Question: How does the quantised Schrödinger field transform under a Galilean boost, and how does a critical flow velocity follow?

I have a Bose field ψ(r, t) with a pair interaction, and I want to give the whole gas an extra velocity v. The proposed new field is

ψ′(r, t) = exp[i(m v·r − m v² t/2)/ħ] ψ(r − vt, t).

How do I show that ψ′ solves the same field equation, interaction included? What happens to the total momentum and energy, and which operator generates the boost? I would also like to see why flow is stable for speeds below the minimum of ε(p)/|p|, with numbers for a roton minimum in a dipolar gas of Er-166 in a long tube.

Answer

1. Premises and conventions

The boost is active: the gas receives the extra velocity v, while the coordinates stay those of the laboratory. Operators are in the Heisenberg picture, and m is the mass of one atom. At equal times

[ψ(r), ψ†(r′)] = δ(r − r′),  [ψ(r), ψ(r′)] = 0.

The Hamiltonian is

H = (ħ²/2m) ∫ (∇ψ)†·(∇ψ) d³r + ∫ U ψ†ψ d³r + ½ ∬ V(r − r′) ψ†(r) ψ†(r′) ψ(r′) ψ(r) d³r d³r′.

Three conditions are imposed.

(a) V is real and V(−s) = V(s). It may depend on the direction of s, as it does for dipoles held along a fixed axis. The boost leaves that axis unchanged.

(b) The tube potential U does not vary along the boost: v·∇U = 0.

(c) In sections 2 to 4 space is unbounded, boundary terms vanish, and the states have finite moments of position and momentum.

In the commutator [ψ(r), H], the two creation operators of the pair term give equal contributions because V is even, and this cancels the factor ½. Hence iħ ∂ψ/∂t = [ψ, H] reads

iħ ∂ψ(r)/∂t = [−ħ²∇²/2m + U(r) + ∫ V(r − r′) ψ†(r′)ψ(r′) d³r′] ψ(r).  (1)

The total number, mass and momentum are

N = ∫ ψ†ψ d³r,  M = mN,  P = ∫ ψ†(−iħ∇)ψ d³r.

2. The boosted field solves the same equation

Write θ = (m v·r − m v² t/2)/ħ and s = r − vt, so that ψ′(r, t) = exp(iθ) ψ(s, t). On the right-hand sides below, ∇ acts on the argument s, and ∂/∂t acts at fixed s.

The time derivative has three parts: the explicit change of ψ, the motion of s, and the phase. Since −ħ ∂θ/∂t = mv²/2,

iħ ∂ψ′/∂t = exp(iθ) [iħ ∂/∂t − iħ v·∇ + mv²/2] ψ(s, t).

For the gradient, ∇θ = mv/ħ, so that

−iħ∇ψ′ = exp(iθ) (−iħ∇ + mv) ψ(s, t).  (2)

Applying this operator twice and dividing by 2m gives

−(ħ²/2m)∇²ψ′ = exp(iθ) [−ħ²∇²/2m − iħ v·∇ + mv²/2] ψ(s, t).

The terms −iħ v·∇ and mv²/2 occur in both expressions. Subtraction removes them:

(iħ ∂/∂t + ħ²∇²/2m) ψ′(r, t) = exp(iθ) (iħ ∂/∂t + ħ²∇²/2m) ψ(s, t).

By equation (1) at the point s, the right-hand side equals

exp(iθ) [U(s) + ∫ V(s − s′) ψ†(s′)ψ(s′) d³s′] ψ(s, t).

Condition (b) gives U(s) = U(r). In the integral put s′ = r′ − vt. Then s − s′ = r − r′, the volume element is unchanged, and ψ†(s′)ψ(s′) = ψ′†(r′)ψ′(r′), because the phases cancel. The bracket is therefore U(r) + ∫ V(r − r′) ψ′†(r′)ψ′(r′) d³r′, and ψ′ obeys equation (1).

It is also a proper Bose field. Its equal-time commutator is exp[iθ(r) − iθ(r′)] δ(r − r′), which equals δ(r − r′) because the phase factor is 1 at r = r′.

3. Momentum and energy

Let P′ and H′ be P and H with ψ replaced by ψ′. The number is unchanged, N′ = N, since the phase cancels and the shift is absorbed in the integration variable.

Inserting (2) in P gives

P′ = ∫ ψ†(−iħ∇ + mv)ψ d³s = P + Mv.

Inserting (2) in the kinetic energy gives

(1/2m) ∫ [(−iħ∇ + mv)ψ]†·[(−iħ∇ + mv)ψ] d³s.

The square of the first term is the old kinetic energy. The two cross terms are ½ v·P and its adjoint; P is Hermitian, so they add to v·P. The square of the last term is mv²N/2. The U and V terms keep their values by the substitution of section 2. Therefore

H′ = H + v·P + Mv²/2.  (3)

4. The generator of the boost

Let D = m ∫ r ψ†ψ d³r. At fixed N ≥ 1 this is D = M R_cm, with R_cm the centre-of-mass operator. Define

K = D − P t = M R_cm − P t.

Two rules for one-body operators are needed. Let A = ∫ ψ†aψ d³r and B = ∫ ψ†bψ d³r, with a and b Hermitian. The field commutator gives [ψ, A] = aψ, and its adjoint is [A, ψ†] = (aψ)†. Therefore

[A, B] = ∫ {[A, ψ†] bψ + ψ†b [A, ψ]} d³r = ∫ ψ†(ab − ba)ψ d³r.

With a = m r_a and b = −iħ∂_b, the one-body commutator is iħ m δ_ab. The components of P commute with one another, so the term −P t adds nothing:

[K_a, P_b] = iħ M δ_ab.

Next, v·K has a conserved value. The operators exp(iλ·D), with λ a constant vector, multiply ψ by a phase that depends on position. This phase cancels in the U and V terms, so D commutes with them. For the kinetic term, [r, −ħ²∇²/2m] = iħ(−iħ∇)/m, which gives [D, H] = iħP and dD/dt = P. The component v·P generates a common displacement of all atoms along v. Such a displacement changes neither the kinetic energy, nor U by (b), nor V, which depends on differences of position. So v·P is conserved, and

d(v·K)/dt = v·P − v·P − t d(v·P)/dt = 0.

It remains to show that v·K generates the transformation. Consider

ψ_λ = exp(−iλ v·K/ħ) ψ exp(iλ v·K/ħ).

The one-body operator belonging to v·K is m v·r + iħt v·∇. Differentiation with respect to λ and the rule [ψ, A] = aψ give

∂ψ_λ/∂λ = (i/ħ)(m v·r + iħt v·∇) ψ_λ,  with ψ_0 = ψ.  (4)

The solution is

ψ_λ(r, t) = exp[i(λ m v·r − λ² m v² t/2)/ħ] ψ(r − λvt, t).

To check it, differentiate with respect to λ. The phase gives (i/ħ)(m v·r − λmv²t), and the argument gives −t v·∇ψ. On the right of (4), the gradient acting on the phase gives −t · iλmv²/ħ, and acting on ψ it gives −t v·∇ψ. The two sides agree. At λ = 1 this is ψ′, so

ψ′ = exp(−i v·K/ħ) ψ exp(i v·K/ħ).

5. From the boost to a critical velocity

Now let the tube run along z, with periodic length L and an interaction that is periodic in z − z′. Take v > 0 along z with mvL/h a whole number. At t = 0 the boost multiplies ψ by exp(imvz/ħ), which is then single-valued around the length L. The unitary operator that does this is

B = exp[(i/ħ) m v ∫ z ψ†ψ d³r].

The calculation of section 3 at t = 0 applies without boundary terms, and gives B†HB = H + vP_z + Mv²/2.

Let |Φ⟩ be a joint eigenstate of H, P_z and N, with energy E and momentum P_z. Then

H B|Φ⟩ = B (B†HB)|Φ⟩ = (E + vP_z + Mv²/2) B|Φ⟩.

The boosted state is again an energy eigenstate, with E′ = E + vP_z + Mv²/2.

Three premises describe the fluid at rest. Its ground state has energy E₀ and momentum zero. Its excited states under consideration contain elementary excitations with axial momenta p_j, and have energy E₀ + Σ ε(p_j) and momentum Σ p_j. Here ε(p) = ε(−p) ≥ 0 is the lowest energy of one excitation with axial momentum p.

Boost all these states. The flow without excitations has energy E₀ + Mv²/2. With excitations, the laboratory energy is higher by

δE = Σ [ε(p_j) + v p_j].

Define v_c as the minimum of ε(p)/|p| over p ≠ 0. Since ε(p_j) ≥ v_c |p_j| and v p_j ≥ −v |p_j|,

δE ≥ (v_c − v) Σ |p_j|.

For v < v_c, every set of excitations with some p_j ≠ 0 raises the energy. In this sense the flow is stable: creating excitations with momentum cannot lower its energy. For v > v_c, take one excitation at the minimising |p|, directed against the flow. Its contribution is |p|(v_c − v) < 0, and the stability is lost. The allowed momenta are spaced by h/L, so for large L one of them lies close enough to the minimising value to keep this sign.

6. A roton minimum

Let p > 0 denote the size of a momentum directed against the flow. In a window around p₀ take

ε(p) = Δ + (p − p₀)²/2μ,

with roton gap Δ and roton mass μ. Outside the window, ε(p)/p is assumed to be no smaller than its minimum inside. Completing the square gives

ε(p) − vp = (p − p₀ − μv)²/2μ + G(v),  G(v) = Δ − p₀v − μv²/2.

While p₀ + μv lies in the window, G(v) is the lowest cost of a roton in the moving gas. It falls as v grows and vanishes at

v_c = [√(p₀² + 2μΔ) − p₀]/μ = 2Δ/[p₀ + √(p₀² + 2μΔ)].

For smaller v, ε(p) > vp throughout the window. At v = v_c equality holds at p* = p₀ + μv_c = √(p₀² + 2μΔ). So v_c is the minimum of ε(p)/p, provided p* lies in the window. Because the root exceeds p₀, v_c is smaller than Δ/p₀: the minimising momentum lies above the bottom of the roton dip.

7. Numbers for a model Er-166 gas

The atomic mass is taken as m = 166 amu. The other parameters are assumed and define a model gas:

- roton wavelength λ₀ = 1500 nm, so that p₀ = h/λ₀
- roton gap Δ/h = 100 Hz
- roton mass μ = 0.5 m
- half-width of the window = 0.25 p₀

The formula gives p*/p₀ = 1.05, which lies inside the window, and

v_c = 0.147 mm/s.

Now compare two flow speeds, v = 0.1 mm/s and v = 0.2 mm/s. The second is twice the first, so both meet the periodicity condition if L is a whole multiple of h/(mv) at the lower speed, which is 0.0240 mm.

At 0.1 mm/s, the term Mv²/2 amounts to 2.08 Hz per atom, in units of h. It is common to the states with and without a roton, and so it drops out of the comparison. The lowest roton cost is G/h = 32.3 Hz, which is positive, and the flow is stable.

At 0.2 mm/s, the same formula gives G/h = −37.5 Hz. The sign is negative: a roton directed against the flow lowers the energy, and the flow is unstable. The model's critical velocity of 0.147 mm/s separates the two cases.

Three flow speeds, 0.1 mm/s, v_c and 0.2 mm/s, are compared through the cost (ε(p) − vp)/h of one roton directed against the flow, across the window around p₀. The model parameters stay fixed at λ₀ = 1500 nm, Δ/h = 100 Hz and μ = 0.5 m. The curve for the lowest speed stays above zero, the one for v_c touches zero at p*/p₀ = 1.05, and the one for the highest speed dips below zero.

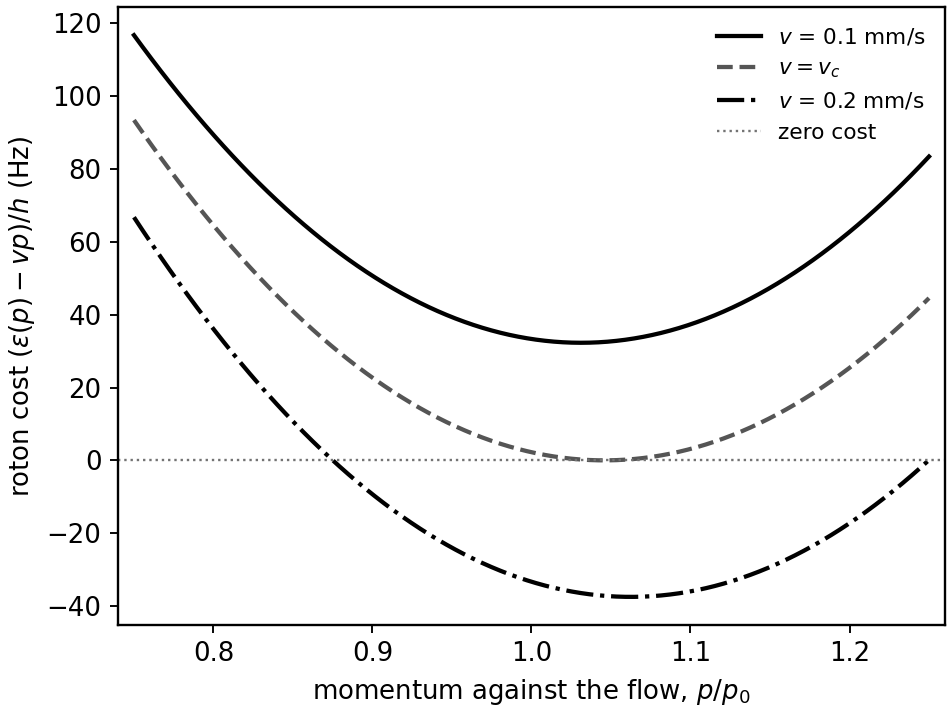

